Send a beam of fast electrons through a thin film and some will cross untouched, while others will collide once, twice or more, losing energy each time. From the energies of the electrons that emerge, you can work out how thick the film is, measured in a natural unit: the average distance an electron travels between collisions. The curves below are calculated for two model films in which each collision costs about 16 electronvolts (eV).

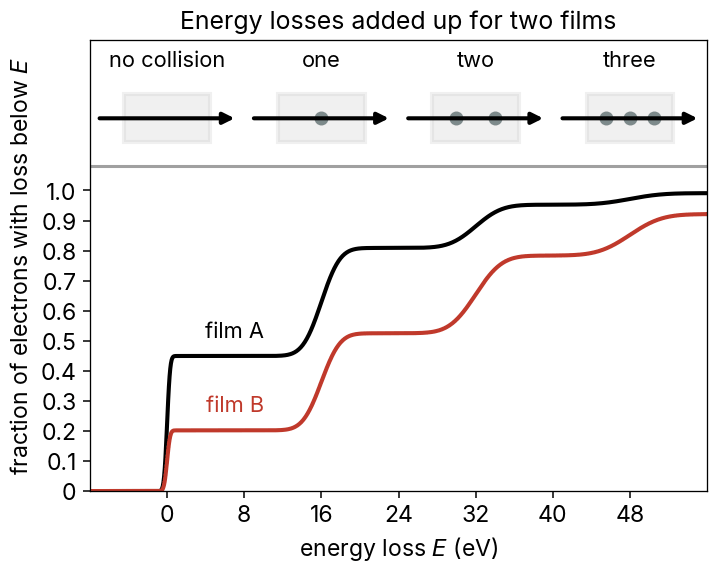

Each curve is a running total. Moving to the right, it counts every electron whose loss is smaller than the value on the horizontal axis. The sketches along the top show which electrons join the count at each rise.

Start with film A, the black curve. Its first shelf, at about 0.45, is the fraction of electrons that never collided. The next shelf, near 0.81, also includes those that collided once. The single-collision group is therefore $0.81-0.45=0.36$ of the beam. Now divide it by the untouched group:

$$\frac{0.36}{0.45}=0.8.$$

That is the average number of collisions per electron, counting the electrons that had none. Film A is thus 0.8 collision distances thick.

Why does such a simple division work? Imagine the film cut into a great many very thin slices. An electron that collides just once must be hit in one slice and pass through all the others unharmed. Passing through all the others is practically as likely as passing through the whole film. So, compared with the untouched group, the single-collision group is larger or smaller by the chances of a hit added up over all slices. That sum is the average number of collisions.

Now try film B. Read the first two red shelves, subtract to find the single-collision group, and divide by the height of the first shelf. How does the result compare with film A's 0.8?

You can check your answer by stacking two copies of film A. An electron gets through both untouched with probability $0.45\times0.45\approx0.20$. Look for that height among the red shelves: it tells you how many A films make one B, with thickness still counted in collision distances.

To turn this into nanometres, you need the collision distance in the material. If it were 100 nanometres, film A would be 80 nanometres thick. The method assumes that the film is even, that one collision doesn't change the chance of the next, and that electrons are recorded equally well however often they have collided.